Dear colleague,

The apex of your silicon chevron moves farthest when the inclination of its beams is close to their width-to-length ratio. I derive this twice, first from the elastic energy and then from the forces, so that you can check one route against the other.

## The device and the claim

Two identical straight beams run from fixed anchors to a common apex. Each has length $l$, in-plane width $h$ and thickness $b$, and is inclined by $q$ to the line joining the anchors, with $0<q<\pi/2$. Let $x$ run along that line from the left anchor towards the right one, and $y$ in the direction in which the apex points. Heating by $\Delta T$ gives each beam the free thermal strain $\alpha\Delta T$. The apex moves by $u$, counted positive along $+y$.

By mirror symmetry the apex neither rotates nor moves along $x$. Each beam is therefore clamped at its anchor and guided at the apex. I treat the left beam, with coordinate $s$ from $0$ at the anchor to $l$ at the apex. Its axial direction is $(\cos q,\sin q)$ and its transverse direction is $(-\sin q,\cos q)$.

With Young's modulus $E$ along the beam, cross-section $A=bh$ and second moment $I=bh^3/12=Ah^2/12$, the claim is

$$u=\frac{\alpha\Delta T\,l\,\sin q}{\sin^2 q+(h/l)^2\cos^2 q}.$$

## First derivation: minimum of the elastic energy

Start from the displacements. When the apex moves by $u$ along $y$, the end of the left beam moves by $u\sin q$ along the beam and by $v=u\cos q$ across it.

**Stretching.** For small rotations the beam elongates by $u\sin q$. The part $\alpha\Delta T\,l$ costs no elastic energy. For a fixed total elongation the energy is lowest when the elastic strain is uniform, so

$$U_{\rm s}=\frac{EA}{2l}\left(u\sin q-\alpha\Delta T\,l\right)^2 .$$

**Bending.** Let $w(s)$ be the transverse deflection. The bending energy is $\frac{EI}{2}\int_0^l w''^2\,ds$, and its minimum for given end conditions satisfies $w''''=0$. The conditions are $w(0)=w'(0)=w'(l)=0$ and $w(l)=v$. The cubic that meets them is

$$w=v\left(3\frac{s^2}{l^2}-2\frac{s^3}{l^3}\right),\qquad w''=\frac{6v}{l^2}\left(1-\frac{2s}{l}\right).$$

Since $\int_0^l(1-2s/l)^2ds=l/3$, we have $\int_0^l w''^2ds=12v^2/l^3$, and

$$U_{\rm b}=\frac{6EI}{l^3}\,u^2\cos^2 q=\frac{EA}{2l}\,\frac{h^2}{l^2}\,u^2\cos^2q .$$

**Equilibrium.** The right beam stores the same energy, so the minimum for one beam is the minimum for the pair. Setting the derivative of $U_{\rm s}+U_{\rm b}$ to zero gives

$$\frac{EA}{l}\left[\sin q\,(u\sin q-\alpha\Delta T\,l)+\frac{h^2}{l^2}\,u\cos^2q\right]=0 .$$

Solving for $u$ gives the claim. The second derivative, $(EA/l)[\sin^2q+(h/l)^2\cos^2q]$, is positive, so this is a minimum.

## Second derivation: forces and a unit load

Now forget the energy and the cubic. Cut the chevron at the apex and keep the left beam as a cantilever. With no external load on the apex, mirror symmetry and force balance leave no vertical force at the cut. The right half can exert a horizontal force $-X$ on the left beam, where $X>0$ means a push, and a moment $M_0$.

Count tension as positive, and count a bending moment as positive when it curves the beam towards the transverse direction $(-\sin q,\cos q)$. Statics on the undeformed beam gives

$$N=-X\cos q,\qquad M(s)=M_0+X\sin q\,(l-s).$$

The total axial strain is $\alpha\Delta T+N/(EA)$ and the curvature is $M/(EI)$.

**No rotation at the apex.** The integral of the curvature must vanish, hence $M_0=-\tfrac12Xl\sin q$ and

$$M(s)=X\sin q\left(\frac l2-s\right).$$

**No horizontal motion.** By the principle of virtual work, the end displacement in a chosen direction follows from the internal forces that a unit load in that direction causes in the cantilever. A unit load along $+x$ causes the axial force $\cos q$ and the moment $-(l-s)\sin q$. Therefore

$$0=\int_0^l\left[\cos q\left(\alpha\Delta T-\frac{X\cos q}{EA}\right)-(l-s)\sin q\,\frac{M(s)}{EI}\right]ds .$$

With $\int_0^l(l-s)(l/2-s)\,ds=l^3/12$ and $12I=Ah^2$ this becomes

$$\alpha\Delta T\cos q=\frac{X}{EA}\left(\cos^2q+\frac{l^2}{h^2}\sin^2q\right).$$

Write $D=\sin^2q+(h/l)^2\cos^2q$. The push is then

$$X=EA\,\alpha\Delta T\,\frac{(h/l)^2\cos q}{D}.$$

**Vertical motion.** A unit load along $+y$ causes the axial force $\sin q$ and the moment $(l-s)\cos q$. The same integral gives

$$u=l\sin q\left[\alpha\Delta T-\frac{X\cos q}{EA}+\frac{l^2}{h^2}\frac{X\cos q}{EA}\right].$$

Insert $X$. The bracket becomes

$$\alpha\Delta T\,\frac{D-(h/l)^2\cos^2q+\cos^2q}{D}=\frac{\alpha\Delta T}{D},$$

because the numerator is $\sin^2q+\cos^2q=1$. Hence $u=\alpha\Delta T\,l\sin q/D$, as before.

## The best angle

Put $r=h/l$ and $p=\sin q$. Then

$$u=\alpha\Delta T\,l\,\frac{p}{r^2+(1-r^2)p^2}.$$

For $r^2<1/2$, define $p_*=r/\sqrt{1-r^2}$, which is less than 1. The displacement can be rewritten as

$$u=u_{\max}\,\frac{2}{p/p_*+p_*/p},\qquad u_{\max}=\frac{\alpha\Delta T\,l^2}{2h\sqrt{1-h^2/l^2}} .$$

A positive number plus its reciprocal is at least 2, with equality at 1. The maximum therefore lies at $\sin q_*=p_*$. For small $r$,

$$q_*=\frac hl+\frac23\left(\frac hl\right)^3+\dots,\qquad u_{\max}=\frac{\alpha\Delta T\,l^2}{2h}\left(1+\frac{h^2}{2l^2}+\dots\right).$$

To leading order, then, the best inclination is $h/l$ and the largest displacement is $\alpha\Delta T\,l^2/(2h)$.

The rewritten form also tells you what an error in the angle costs. If $\sin q$ is twice or half its best value, the displacement is $4/5$ of the maximum.

## Numbers for your device layer

Take a layer of thickness 25 µm, with beams of length 400 µm and width 10 µm. Let the beams be free of stress at 293 K and heat them by 20 K. The compiled linear expansion of silicon is 2.6 ppm/K at 293 K (Kaye and Laby Online), and I assume that it stays constant over this rise.

Each free beam would lengthen by 20.8 nm. The best inclination is 1.43 degrees, and there the apex moves by 416 nm, which is 20.0 times the free elongation. Other inclinations give:

| $\sin q/\sin q_*$ | $q$ (degrees) | $u$ (nm) |
|---|---:|---:|
| 1/4 | 0.358 | 196 |
| 1/2 | 0.716 | 333 |
| 1 | 1.43 | 416 |
| 2 | 2.87 | 333 |
| 4 | 5.74 | 196 |

The layer thickness cancels from $u$, since stretching and in-plane bending are both proportional to $b$. The push $X$ is proportional to $b$.

The best inclination and the largest displacement both depend on the beam width, and the figure shows $u$ against $q$, on a logarithmic scale, for your width of 10 µm and for half and twice that width, with $l$ = 400 µm and $\Delta T$ = 20 K held fixed. Narrower beams give a higher maximum at a smaller inclination, and for your width the maximum lies close to the marked value $q=h/l$. At large inclinations the three curves come together, so the width hardly matters there.

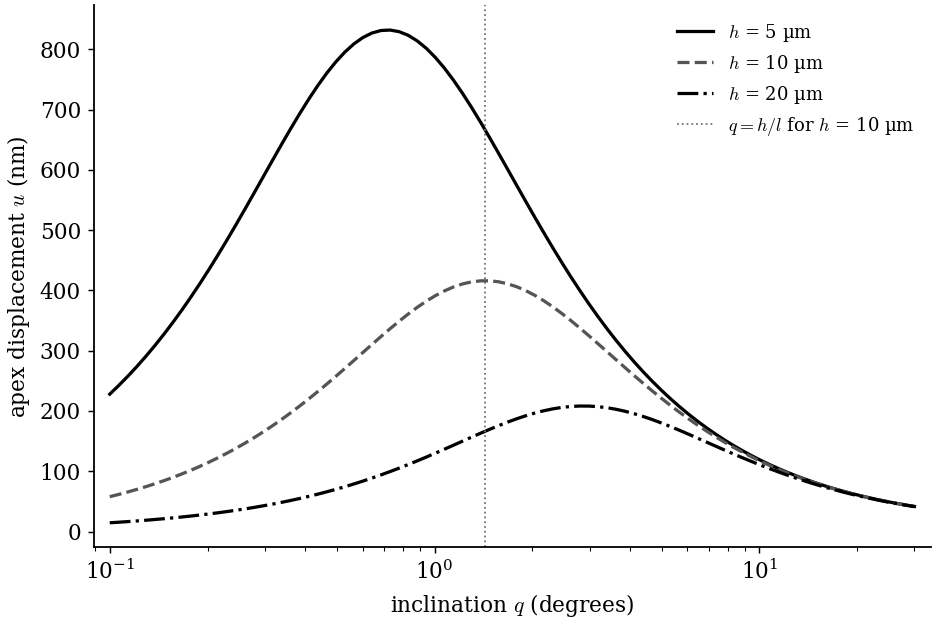

## What each route assumes

**Both routes** share these premises:

- The beams are uniform and slender, their cross-sections stay plane and normal to the axis, and shear deformation is left out.
- The axial stress is $E$ times the difference between total and thermal strain, with the same $E$ in stretching and bending. This is why $E$ cancels from $u$.
- The anchors are rigid, the apex carries no external load, and any shuttle at the apex is rigid and does not expand.
- The chevron's mirror plane is also a mirror plane of the crystal. On a (001) layer this holds when the line joining the anchors runs along [110].
- The temperature is uniform over each cross-section.
- Rotations are small enough for linear theory.

**The energy route** assumes compatible displacements from the start and obtains force balance from the minimum. It needs an elastic energy, here at prescribed temperature. Its linear form leaves out the extra stretch $\frac12\int_0^l w'^2ds$ that comes from rotation of the beam.

You can test that omission on your device. For the cubic shape the extra stretch is $3u^2\cos^2q/(5l)$. If I keep this shape, the energy of one beam is $EA/(2l)$ times

$$\left(u\sin q+\frac{3u^2\cos^2q}{5l}-\alpha\Delta T\,l\right)^2+\frac{h^2}{l^2}u^2\cos^2q .$$

At the inclination $q_*$ and for the values above, its minimum between $u=0$ and $u=h/5$ lies at 421 nm. Within this extended model, the linear result is low by 1.1 percent.

**The force route** assumes force balance on the undeformed beam from the start and obtains compatibility from the two conditions at the apex. It needs no energy minimum and no deflection shape. It does need the linear relations between force and strain and between moment and curvature. Writing the balance on the undeformed beam leaves out the moment of the axial force acting through the deflection.

The force route also shows what to do when the temperature varies along the beam. The thermal strain enters both displacement integrals through $\int_0^l\alpha\Delta T(s)\,ds$. With constant $\alpha$ and $E$, you may therefore replace $\Delta T$ by its mean along the beam.

For example, let a current heat both beams uniformly, let the anchors stay at the starting temperature, and let heat leave through the anchors alone, with constant thermal conductivity. By symmetry no heat crosses the apex, so in the steady state the rise is $\Delta T_{\rm p}[1-(1-s/l)^2]$, with its peak $\Delta T_{\rm p}$ at the apex. Its mean is $\frac23\Delta T_{\rm p}$. The displacements in the table then correspond to a peak rise of 30 K.